# Six-valley interference at a nearest-neighbour silicon-29 nucleus

A substitutional donor sits at the origin of a diamond lattice with lattice constant $a$. Atoms occupy the face-centred cubic lattice vectors $\mathbf L$ and the shifted points $\mathbf L+\boldsymbol\tau$, with $\boldsymbol\tau=(a/4)(1,1,1)$. The problems derive the contact coupling of the donor electron to a nucleus at any of these sites, then test the result on the atom next to the donor.

**Conventions and premises**

- The six conduction valleys lie at $\mathbf k_j=\pm k_0\hat{\mathbf x},\ \pm k_0\hat{\mathbf y},\ \pm k_0\hat{\mathbf z}$, and the band is nondegenerate there apart from spin.
- The Bloch functions $\varphi_j$ have $|\varphi_j|^2$ equal to 1 on average over a cell. The Bloch contact density is $\eta=|\varphi_j(0)|^2$, taken as nonzero.
- The envelopes are real, equal for opposite valleys, and normalised by $\int F_j^2\,d^3r=1$.
- The envelopes vary slowly over a cell. In the normalisation, $|\varphi_j|^2$ is therefore replaced by its mean, and cross terms between valleys are dropped.
- Spin-orbit coupling is left out. The spin operators $\mathbf S$ and $\mathbf I$ are dimensionless, and units are SI.

## Problem 1: Density on the donor's own sublattice

Write the $A_1$ donor state and find its density at a lattice vector $\mathbf L=(X,Y,Z)$.

**Solution.** The tetrahedral point operations about the donor permute the six valleys and leave the origin fixed. Define each $\varphi_j$ as the image of $\varphi_{+x}$ under such an operation. An operation that keeps the $+x$ valley in place can at most multiply $\varphi_{+x}$ by a factor. Since $\varphi_{+x}(0)\neq0$ and the origin does not move, that factor is 1, so the definition is unambiguous. All six functions then share one value at the origin, chosen real and positive: $\varphi_j(0)=\sqrt\eta$.

The $A_1$ state is unchanged by all these operations, so its six valley weights are equal:

$$\psi(\mathbf r)=\frac1{\sqrt6}\sum_{j=1}^{6}F_j(\mathbf r)\,\varphi_j(\mathbf r).$$

Bloch's theorem gives $\varphi_j(\mathbf L)=e^{i\mathbf k_j\cdot\mathbf L}\sqrt\eta$. Opposite valleys combine through $e^{ik_0X}+e^{-ik_0X}=2\cos k_0X$, so

$$\psi(\mathbf L)=\frac{2\sqrt\eta}{\sqrt6}\left[F_x\cos k_0X+F_y\cos k_0Y+F_z\cos k_0Z\right],$$

$$|\psi(\mathbf L)|^2=\frac{2\eta}{3}\left[F_x\cos k_0X+F_y\cos k_0Y+F_z\cos k_0Z\right]^2 .$$

At the donor itself the three envelopes are equal, and the density is $6\eta F(0)^2$.

## Problem 2: Crossing to the other sublattice

The nearest neighbour at $\boldsymbol\tau$ is not a lattice vector, so Bloch's theorem alone does not give $\varphi_j(\boldsymbol\tau)$. Show that the density formula still holds there.

**Solution.** Let $C$ be a quarter turn about the $x$ axis, $C(x,y,z)=(x,-z,y)$, and define $g\mathbf r=C\mathbf r+\boldsymbol\tau$. This operation sends $\mathbf L$ to $C\mathbf L+\boldsymbol\tau$, and $\mathbf L+\boldsymbol\tau$ to $C\mathbf L+\mathbf L_0$, where

$$\mathbf L_0=C\boldsymbol\tau+\boldsymbol\tau=\frac a2(1,0,1)$$

is a lattice vector. It therefore swaps the sublattices and is a symmetry of the crystal.

Since $C$ leaves $k_0\hat{\mathbf x}$ fixed and the band is nondegenerate,

$$\varphi_{+x}(g^{-1}\mathbf r)=\chi\,\varphi_{+x}(\mathbf r).$$

Applying $g$ twice gives a half turn about $x$ followed by a shift by $\mathbf L_0$. The half turn is one of the tetrahedral operations and leaves $\varphi_{+x}$ unchanged, by Problem 1. The shift contributes $e^{-ik_0a/2}$. Hence

$$\chi^2=e^{-ik_0a/2},\qquad \chi=s\,e^{-ik_0a/4},\qquad s=\pm1 .$$

Set $\mathbf r=\boldsymbol\tau$. Since $g^{-1}\boldsymbol\tau=0$,

$$\varphi_{+x}(\boldsymbol\tau)=s\,e^{ik_0a/4}\sqrt\eta .$$

For another valley, let $h$ be the tetrahedral operation that carries $+x$ into $j$. Then $\varphi_j(\boldsymbol\tau)=\varphi_{+x}(h^{-1}\boldsymbol\tau)$. The point $h^{-1}\boldsymbol\tau$ is again a nearest neighbour and differs from $\boldsymbol\tau$ by a lattice vector. Bloch's theorem now gives

$$\varphi_j(\boldsymbol\tau)=s\,e^{i\mathbf k_j\cdot\boldsymbol\tau}\sqrt\eta$$

with the same $s$ for every valley. A further lattice translation adds its usual phase. The common sign $s$ disappears on squaring, so the formula of Problem 1 holds at every atomic site $\mathbf R=(X,Y,Z)$, with $X,Y,Z$ the actual coordinates measured from the donor.

## Problem 3: From density to contact coupling

Find the isotropic coupling $A$ in $A\,\mathbf S\cdot\mathbf I$ for a nucleus at $\mathbf R$, and show how to extract it from a measured hyperfine tensor.

**Solution.** Represent the nuclear moment $\boldsymbol\mu_n$, of magnitude $m$, by a uniformly magnetised ball of radius $w$. Its inner field $B_{\rm in}$ is uniform and its outer field is that of a dipole. Continuity of the normal component at the surface requires

$$B_{\rm in}\cos\theta=\frac{\mu_0}{4\pi}\frac{2m\cos\theta}{w^3},\qquad B_{\rm in}=\frac{\mu_0m}{2\pi w^3}.$$

The integral of the inner field over the ball is $(4\pi w^3/3)B_{\rm in}=2\mu_0m/3$, independent of $w$. Let $w\to0$, with the electron density continuous at the nucleus. The first-order energy from the inner field is

$$H_c=-\frac{2\mu_0}{3}|\psi(\mathbf R)|^2\,\boldsymbol\mu_e\cdot\boldsymbol\mu_n .$$

With $\boldsymbol\mu_e=-g_e\mu_B\mathbf S$ and $\boldsymbol\mu_n=g_n\mu_N\mathbf I$, where $g_e>0$,

$$A=\frac23\mu_0g_e\mu_Bg_n\mu_N\,|\psi(\mathbf R)|^2 .$$

The sign of $A$ is the sign of $g_n$.

The outer field couples the spins through the tensor $(3n_in_k-\delta_{ik})/r^3$, where $\mathbf n$ is the unit vector from the nucleus to the electron. Its trace is zero for any electron density. The wavefunction is real at every point for which $\varphi_{-\mathbf k}=\varphi_{\mathbf k}^*$, a relation that time reversal supplies here, so there is no orbital current to add a further term. The isotropic coupling is thus one third of the trace of the full tensor.

At a nearest neighbour, the threefold axis along the bond makes the tensor axial, with principal values $T_\parallel$ and $T_\perp$:

$$A=\frac{T_\parallel+2T_\perp}{3}.$$

## Problem 4: Interference at the nearest neighbour

Evaluate the coupling at $\boldsymbol\tau$ and find how strongly it depends on the valley position $\kappa=k_0a/2\pi$.

**Solution.** The threefold rotation about the bond permutes $x,y,z$ and leaves $\boldsymbol\tau$ fixed. Hence $F_x=F_y=F_z=F(\boldsymbol\tau)$, and all three cosines equal $\cos(k_0a/4)=\cos(\pi\kappa/2)$. The bracket is three times one term, so

$$|\psi(\boldsymbol\tau)|^2=6\eta F(\boldsymbol\tau)^2\cos^2\frac{\pi\kappa}{2}.$$

Dividing by the density at the donor removes $\eta$:

$$\frac{|\psi(\boldsymbol\tau)|^2}{|\psi(0)|^2}=f^2\cos^2\frac{\pi\kappa}{2},\qquad f=\frac{F(\boldsymbol\tau)}{F(0)} .$$

The factor vanishes at $\kappa=1$. At fixed envelope and $\eta$,

$$\frac{d\ln|A|}{d\kappa}=-\pi\tan\frac{\pi\kappa}{2}.$$

For an assumed $\kappa$ of 0.85, the interference factor $\cos^2(\pi\kappa/2)$ is 0.0545 and the logarithmic slope is −13.1. The six valleys nearly cancel, and a small shift in $\kappa$ produces a much larger fractional change in $A$.

## Problem 5: Prediction from a hydrogen-like envelope

Take the model envelope

$$F_x(\mathbf r)=\frac{1}{\sqrt{\pi b_t^2b_l}}\exp\left[-\sqrt{\frac{x^2}{b_l^2}+\frac{y^2+z^2}{b_t^2}}\right],$$

with $F_y$ and $F_z$ obtained by exchanging axes. The assumed parameters of the model are:

| Parameter | Value |
|---|---|
| lattice constant $a$ | 0.54 nm |
| longitudinal radius $b_l$ | 1.4 nm |
| transverse radius $b_t$ | 2.5 nm |
| Bloch contact density $\eta$ | 180 |
| electron factor $g_e$ | 2 |
| silicon-29 nuclear factor $g_n$ | −1.1 |

Find $A/h$ at the nearest neighbour.

**Solution.** Scaling the coordinates by the radii turns the normalisation integral into $b_t^2b_l\int_0^\infty4\pi u^2e^{-2u}du=\pi b_t^2b_l$, which confirms the prefactor. At the neighbour,

$$f=\exp\left[-\frac a4\sqrt{\frac1{b_l^2}+\frac2{b_t^2}}\right],$$

which equals 0.884. The densities are as follows.

- At the donor: $6\eta/(\pi b_t^2b_l)$ = 39.3 nm$^{-3}$.
- At the neighbour: this value times $f^2\cos^2(\pi\kappa/2)$, or 1.67 nm$^{-3}$.

The coupling formula of Problem 3 gives $A/h$ = −0.218 MHz. The four nearest neighbours share this value, because the cosines and the envelopes are even in each coordinate.

## Problem 6: Testing the envelope theory on silicon-29

The following illustrative readings are given for a model donor. The density at the donor nucleus, deduced from its own hyperfine coupling, is 400 nm$^{-3}$. A silicon-29 nucleus at a nearest-neighbour site has $T_\parallel/h$ = −0.9 MHz and $T_\perp/h$ = −0.3 MHz. Can the model of Problem 5 account for both nuclei, with or without a common rescaling of its envelopes near the donor?

**Solution.**

*Step 1: extract the contact part.* One third of the trace gives $A/h$ = −0.500 MHz. Inverting the coupling formula gives a density of 3.84 nm$^{-3}$ at the neighbour.

*Step 2: try the envelope as it stands.* The model donor density from Problem 5 is below the given one, and the predicted magnitude of $A$ at the neighbour is below the reading. The unscaled envelope fails at both nuclei.

*Step 3: rescale the envelope.* Multiply all envelopes by one factor throughout a central region that contains the donor and its neighbours, and choose the factor to match the donor density. The ratio in Problem 4 is unaffected, so the neighbour coupling becomes

$$\frac{A_{\rm sc}}h=\frac{2\mu_0g_e\mu_Bg_n\mu_N}{3h}\,|\psi(0)|^2f^2\cos^2\frac{\pi\kappa}{2},$$

or −2.22 MHz. Its magnitude now exceeds the reading. One common factor cannot fit both nuclei: the neighbour asks for a smaller factor than the donor does.

*Step 4: let the envelope shape change.* Keep $\kappa$ and solve the density ratio for the envelope ratio:

$$f_{\rm need}=\frac{|\psi(\boldsymbol\tau)|/|\psi(0)|}{\cos(\pi\kappa/2)} .$$

The result is 0.420, against 0.884 in the model. If the decay along the bond is exponential, its length is

$$\ell=\frac{\sqrt3\,a/4}{\ln(1/f_{\rm need})},$$

or 0.269 nm. This is shorter than the lattice constant. An envelope that falls by a factor $e$ within one lattice constant contradicts the premise of slow variation over a cell. For these readings and this $\kappa$, the repair destroys the theory it was meant to save.

*Step 5: check the valley position.* With the model's $f$ retained, the ratio can also be matched by

$$\kappa_{\rm fit}=\frac2\pi\arccos\frac{|\psi(\boldsymbol\tau)|/|\psi(0)|}{f},$$

which is 0.929. The readings therefore count against the envelope theory if $\kappa$ is independently known to be 0.85. If $\kappa$ is left free, this one ratio cannot separate a wrong envelope from a wrong valley position.

The valley position $\kappa$ is varied in the plot of the nearest-neighbour coupling $|A|/h$, with $a$, $b_l$, $b_t$ and $\eta$ held at the values of Problem 5 and the rescaled envelope matched to the donor density of 400 nm$^{-3}$. At $\kappa$ = 0.85 the reading lies between the unscaled and rescaled predictions. Both curves fall steeply towards $\kappa=1$, and the rescaled one meets the reading at $\kappa_{\rm fit}$ = 0.929.

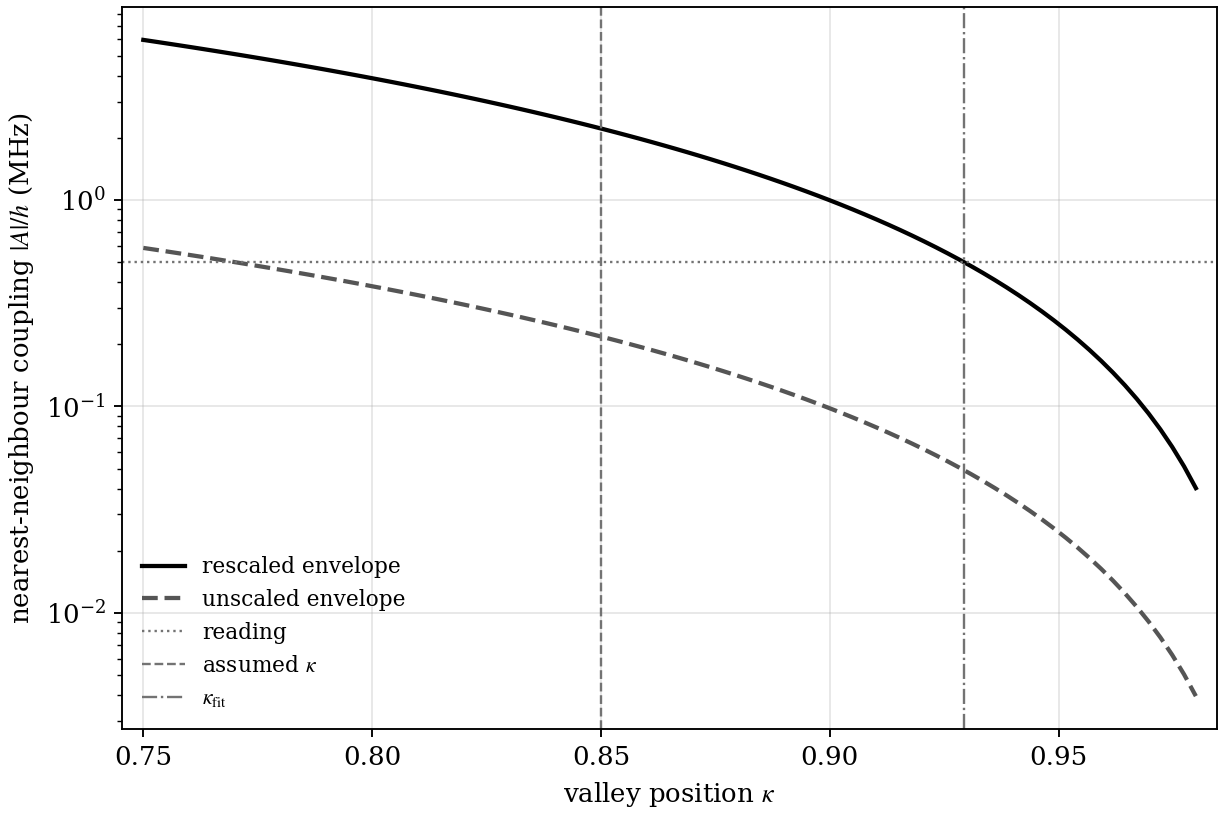

## Problem 7: Why the nearest neighbour is a severe test

Let the true amplitude ratio at a site differ from the rescaled envelope value $\sigma$ by a short-range deviation $\varepsilon$. Find the $\varepsilon$ needed at the nearest neighbour. Then compare the effect of an equal deviation at the lattice site $(a,0,0)$.

**Solution.** The coupling is proportional to the squared amplitude, so the deviation changes it by the factor

$$\frac{A}{A_{\rm sc}}=\left(1+\frac{\varepsilon}{\sigma}\right)^2 .$$

At the nearest neighbour $\sigma_1=f\cos(\pi\kappa/2)$, which is 0.206. The reading fixes the magnitude of the amplitude but not its sign, which leaves two solutions, $\varepsilon$ = −0.108 and $\varepsilon$ = −0.304. Take the one of smaller magnitude.

At $(a,0,0)$ the formula of Problem 1 gives

$$\sigma_2=\frac13\left[e^{-a/b_l}\cos(2\pi\kappa)+2e^{-a/b_t}\right],$$

because two of the three cosines equal 1. Its value is 0.670.

| Site | $\sigma$ | $A/A_{\rm sc}$ for the same $\varepsilon$ |
|---|---|---|
| $(a/4)(1,1,1)$ | 0.206 | 0.225 |
| $(a,0,0)$ | 0.670 | 0.703 |

The more distant site has the larger envelope amplitude, since its valleys interfere less destructively. The same absolute deviation therefore changes its coupling by a smaller fraction. At the nearest neighbour the small $\sigma_1$ magnifies whatever the slow envelopes leave out.